# Appendix: Quantum-size cusps in the work function of an ultrathin metal film

## A.1 Premises and conventions

The film occupies $0<z<L$. Its area is taken to infinity, so that the wave vector $\mathbf k$ in its plane is continuous. The results hold under five premises.

1. The electrons are independent, with the free-electron mass $m$ and two spin states per orbital. Their potential energy inside the film is constant and is the zero of energy.
2. The orbitals vanish at $z=0$ and $z=L$ (hard walls).
3. The film holds $nL$ electrons per unit area. The mean density $n$ is independent of $L$, and $L$ is treated as a continuous variable.
4. The temperature is zero, so the states below the Fermi energy $E_F$ are occupied and those above it are empty.
5. The vacuum level, the energy of an electron at rest outside the film, lies at a fixed barrier height $V_0$ above the zero of energy. This height sets the energy of a removed electron, while the levels in the film are those of premise 2. The thicknesses considered are those for which $E_F<V_0$.

The work function $W$ is the least energy that takes an electron from the film to the vacuum level. By premises 4 and 5,

$$W(L)=V_0-E_F(L). \tag{A1}$$

The unbounded electron gas of the same density supplies the scales. Its occupied states fill a sphere of radius $k_F$, so $n=2\,(4\pi k_F^3/3)/(2\pi)^3$. Its Fermi wave number, wavelength and energy are therefore

$$k_F=(3\pi^2n)^{1/3},\qquad \lambda_F=\frac{2\pi}{k_F},\qquad E_{\mathrm b}=\frac{\hbar^2k_F^2}{2m}, \tag{A2}$$

and we write $W_{\mathrm b}=V_0-E_{\mathrm b}$. A *cusp* means a point at which a function is continuous and its slope jumps by a finite amount.

## A.2 Subbands and the Fermi energy

By premise 1 the Schrödinger equation separates into a plane wave along the film and a standing wave across it. Premise 2 selects the standing waves $\sin(j\pi z/L)$ with $j=1,2,\dots$. The energies are

$$E_{j\mathbf k}=E_j+\frac{\hbar^2k^2}{2m},\qquad E_j=\frac{\pi^2\hbar^2j^2}{2mL^2}. \tag{A3}$$

The states with a given $j$ form subband $j$. If $E_j<E_F$, its occupied states fill a disk of radius $k_j$, with $k_j^2=2m(E_F-E_j)/\hbar^2$. Counting both spins, the disk holds

$$2\,\frac{\pi k_j^2}{(2\pi)^2}=\frac{m}{\pi\hbar^2}\,(E_F-E_j)$$

electrons per unit area. A subband with $E_j\ge E_F$ holds none. Premise 3 then requires

$$nL=\frac{m}{\pi\hbar^2}\sum_{j=1}^{\infty}\max(E_F-E_j,\,0). \tag{A4}$$

The right side vanishes for $E_F\le E_1$. Above $E_1$ it is continuous, strictly increasing and unbounded in $E_F$, so (A4) has one solution for each $L$.

Let $M$ be the number of occupied subbands, so that $E_M<E_F\le E_{M+1}$. With $\sum_{j=1}^M j^2=M(M+1)(2M+1)/6$, equation (A4) becomes

$$\frac{\pi\hbar^2nL}{m}=ME_F-\frac{\pi^2\hbar^2}{2mL^2}\,\frac{M(M+1)(2M+1)}{6}.$$

Solving for the Fermi energy gives

$$\boxed{E_F=\frac{\pi\hbar^2nL}{mM}+\frac{\pi^2\hbar^2(M+1)(2M+1)}{12\,mL^2}} \tag{A5}$$

The second term is the mean energy of the occupied subband bottoms. The first is the mean height of the Fermi level above them.

We now measure thickness in half Fermi wavelengths and energy in units of $E_{\mathrm b}$:

$$x=\frac{k_FL}{\pi}=\frac{2L}{\lambda_F},\qquad \varepsilon=\frac{E_F}{E_{\mathrm b}}.$$

Equations (A2) and (A3) give $E_j=E_{\mathrm b}\,j^2/x^2$ and $\pi\hbar^2nL/m=\tfrac23E_{\mathrm b}\,x$. The branch of (A5) with $M$ occupied subbands is thus

$$\varepsilon_M(x)=\frac{2x}{3M}+\frac{(M+1)(2M+1)}{6x^2}. \tag{A6}$$

## A.3 Thicknesses at which subbands open

To find which branch applies at a given thickness, put $q^2=E_F/E_1=\varepsilon x^2$ with $q>0$. Multiplying (A4) by $\pi\hbar^2/(mE_1)$ gives

$$\frac23\,x^3=\sum_{j=1}^{\infty}\max(q^2-j^2,\,0).$$

The right side increases strictly with $q$ for $q>1$, so $q$ increases with $x$. As the film thickens, the subbands therefore open one at a time and stay occupied. Subband $J\ge2$ opens when $q=J$, at which point the sum equals

$$\sum_{j=1}^{J-1}(J^2-j^2)=(J-1)J^2-\frac{(J-1)J(2J-1)}{6}=\frac{J(J-1)(4J+1)}{6}.$$

The opening thicknesses follow:

$$x_J^3=\frac{J(J-1)(4J+1)}{4},\qquad L_J=\frac{\lambda_F}{2}\,x_J. \tag{A7}$$

Branch $M$ applies for $x_M<x\le x_{M+1}$, with $x_1=0$.

To obtain the spacing, write $x_J=J(1+w)^{1/3}$ with $w=-3/(4J)-1/(4J^2)$. The binomial series $(1+w)^{1/3}=1+w/3-w^2/9+\dots$ yields a power series in $1/J$,

$$x_J=J-\frac14-\frac{7}{48J}+O(J^{-2}). \tag{A8}$$

Subtracting this series term by term from the one for $J+1$ gives

$$L_{J+1}-L_J=\frac{\lambda_F}{2}\left[1+\frac{7}{48J^2}+O(J^{-3})\right]. \tag{A9}$$

The spacing of the openings thus tends to half a Fermi wavelength from above.

## A.4 The cusps

Branches $J-1$ and $J$ meet at $x_J$. Multiplying (A6) by $x^2$ and inserting (A7), we find

$$x_J^2\,\varepsilon_{J-1}(x_J)=\frac{J(4J+1)+J(2J-1)}{6}=J^2,$$

$$x_J^2\,\varepsilon_J(x_J)=\frac{(J-1)(4J+1)+(J+1)(2J+1)}{6}=J^2.$$

The Fermi energy is therefore continuous at the opening, and by (A1) so is the work function. Its value there is

$$W(L_J)=V_0-E_{\mathrm b}\,\frac{J^2}{x_J^2}=V_0-E_{\mathrm b}\left(1-\frac{3}{4J}-\frac{1}{4J^2}\right)^{-2/3}, \tag{A10}$$

which increases with $J$.

The slope of a branch is

$$\varepsilon_M'(x)=\frac{2}{3M}-\frac{(M+1)(2M+1)}{3x^3}. \tag{A11}$$

On the thin side of the opening $M=J-1$, and (A7) gives

$$\varepsilon_{J-1}'(x_J)=\frac{2(4J+1)-4(2J-1)}{3(J-1)(4J+1)}=\frac{2}{(J-1)(4J+1)}.$$

On the thick side $M=J$, and

$$\varepsilon_J'(x_J)=\frac{2(J-1)(4J+1)-4(J+1)(2J+1)}{3J(J-1)(4J+1)}=-\frac{2(3J+1)}{J(J-1)(4J+1)}.$$

At fixed $V_0$, equation (A1) gives $dW/dL=-(E_{\mathrm b}k_F/\pi)\,\varepsilon'$. By (A2), $E_{\mathrm b}k_F/\pi=3\pi\hbar^2n/(2m)$. The slopes of the work function on the thin side ($W'_-$) and the thick side ($W'_+$) are then

$$W'_-=-\frac{3\pi\hbar^2n}{m}\,\frac{1}{(J-1)(4J+1)},\qquad W'_+=\frac{3\pi\hbar^2n}{m}\,\frac{3J+1}{J(J-1)(4J+1)}. \tag{A12}$$

In their difference the numerators add to $4J+1$, which cancels against the denominator:

$$\boxed{W'_+-W'_-=\frac{3\pi\hbar^2n}{m\,J(J-1)}} \tag{A13}$$

Since $W'_-<0<W'_+$, each subband opening is a cusp at which $W$ has a local minimum and $E_F$ a local maximum.

## A.5 Shape between the cusps

Differentiating (A11) gives $\varepsilon_M''=(M+1)(2M+1)/x^4>0$, so $W$ is concave on each branch. The slope (A11) vanishes at the point $\bar x_M$ given by

$$\bar x_M^3=\frac{M(M+1)(2M+1)}{2}.$$

This point lies inside the branch, because $\bar x_M^3-x_M^3=3M(3M+1)/4$ and $x_{M+1}^3-\bar x_M^3=3M(M+1)/4$ are both positive. There the second term of (A6) is half the first, and the least value of $\varepsilon$ on the branch is

$$\varepsilon_M(\bar x_M)=\frac{\bar x_M}{M}=\left[\left(1+\frac1M\right)\left(1+\frac1{2M}\right)\right]^{1/3}>1. \tag{A14}$$

Hence $W$ has one smooth maximum between neighboring cusps and stays below $W_{\mathrm b}$ at every thickness.

To separate the oscillation from the smooth trend, put $s=x-M$. The two terms of (A6) obey the identities

$$\frac{2x}{3M}=\frac23\left(1+\frac sx+\frac{s^2}{x^2}+\frac{s^3}{Mx^2}\right),$$

$$\frac{(M+1)(2M+1)}{6x^2}=\frac13+\frac{3-4s}{6x}+\frac{2s^2-3s+1}{6x^2}.$$

In their sum $s$ cancels from the coefficient of $1/x$, which becomes $1/2$. Apart from the cubic term, the coefficient of $1/x^2$ is $s^2-s/2+1/6=(s-\tfrac14)^2+\tfrac5{48}$. Restoring the units and using (A1), we obtain

$$W=W_{\mathrm b}-\frac{\pi\hbar^2k_F}{4mL}-\frac{\pi^2\hbar^2}{2mL^2}\left[\left(s-\frac14\right)^2+\frac5{48}+\frac{2s^3}{3M}\right]. \tag{A15}$$

Equation (A7) implies $J-1\le x_J<J$, so $|s|<1$ on every branch. The bracket is therefore bounded, and $W\to W_{\mathrm b}$ as $L\to\infty$. The leading departure from $W_{\mathrm b}$ is the smooth lowering

$$S(L)=\frac{\pi\hbar^2k_F}{4mL}. \tag{A16}$$

For large $M$ the cubic term in the bracket is $O(1/M)$, and by (A8) $s$ runs from $-\tfrac14$ to $\tfrac34$ across a branch, up to corrections of the same order. The square $(s-\tfrac14)^2$ then falls from $\tfrac14$ to zero and returns to $\tfrac14$. To leading order the oscillating part of $W$ is a chain of parabolic arcs of period $\lambda_F/2$, joined at the cusps, with height

$$H(L)=\frac{E_1}{4}=\frac{\pi^2\hbar^2}{8mL^2}. \tag{A17}$$

This height is independent of the density and falls as $L^{-2}$, whereas the smooth lowering falls as $L^{-1}$.

## A.6 Numerical illustration

Consider a free-electron model of a sodium film between 1 and 5 nm thick, with an assumed density of 25 electrons per nm³ and an assumed barrier height of 6 eV. The numbers that follow belong to this model and are not measured properties of sodium.

Equation (A2) gives a Fermi wave number of 9.05 nm⁻¹, a half wavelength $\lambda_F/2$ of 0.347 nm and a bulk Fermi energy of 3.12 eV. The thick-film work function $W_{\mathrm b}$ is 2.88 eV.

By (A7), three subbands are occupied at 1 nm and fourteen at 5 nm. The range therefore contains eleven cusps, $J=4$ to $14$. The table lists seven of them, computed from (A7), (A10) and (A12).

| $J$ | $L_J$ (nm) | $(L_{J+1}-L_J)/(\lambda_F/2)$ | $W(L_J)$ (eV) | $W'_-$ (eV/nm) | $W'_+$ (eV/nm) |
|---|---|---|---|---|---|
| 4 | 1.288 | 1.0093 | 2.373 | −0.352 | 1.14 |
| 5 | 1.638 | 1.0059 | 2.498 | −0.214 | 0.684 |
| 6 | 1.988 | 1.0041 | 2.574 | −0.144 | 0.455 |
| 8 | 2.685 | 1.0023 | 2.661 | −0.0777 | 0.243 |
| 10 | 3.381 | 1.0015 | 2.710 | −0.0487 | 0.151 |
| 12 | 4.076 | 1.0010 | 2.741 | −0.0333 | 0.103 |
| 14 | 4.772 | 1.0007 | 2.763 | −0.0242 | 0.0744 |

Every spacing in this range exceeds $\lambda_F/2$ by less than one percent. The slope jump (A13) falls from 1.50 eV/nm at the first cusp to 0.0986 eV/nm at the last.

Equations (A1) and (A5) give a work function of 2.25 eV at 1 nm and 2.77 eV at 5 nm. Since $W$ is concave on each branch, its least value over the range lies at an end point or a cusp. The cusp values increase with $J$, and the first of them exceeds the value at 1 nm, as does the value at 5 nm. The least work function is thus the positive value at the thin end, and the condition $E_F<V_0$ of premise 5 holds throughout.

The thickness $L$ runs from 1 to 5 nm in the plot, which compares the work function from (A1) and (A5) with the smooth trend $W_{\mathrm b}-S(L)$ at a fixed density of 25 electrons per nm³ and a barrier height of 6 eV. The work function is a chain of concave arcs that meet in downward cusps about 0.347 nm apart, one for each subband opening. As the film thickens, the arcs flatten and approach the trend from below, while the trend itself rises more slowly toward the thick-film value of 2.88 eV.

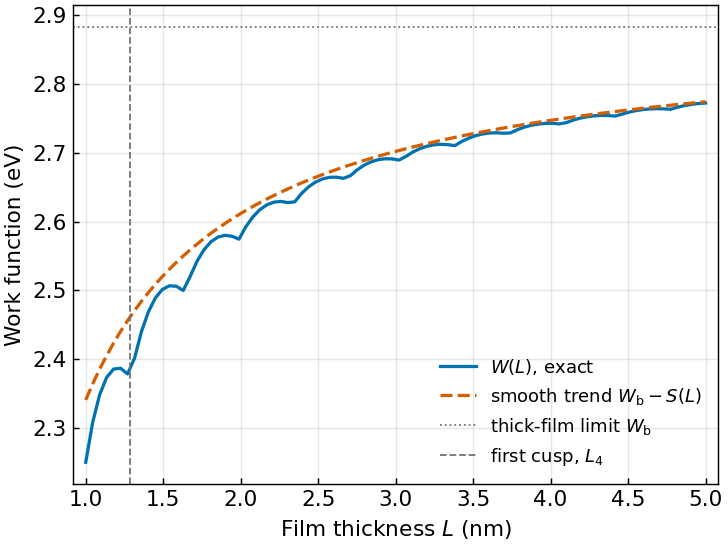

From 1 to 5 nm the smooth lowering (A16) decreases from 541 to 108 meV, and the leading-order height (A17) of the arcs decreases from 94.0 to 3.76 meV.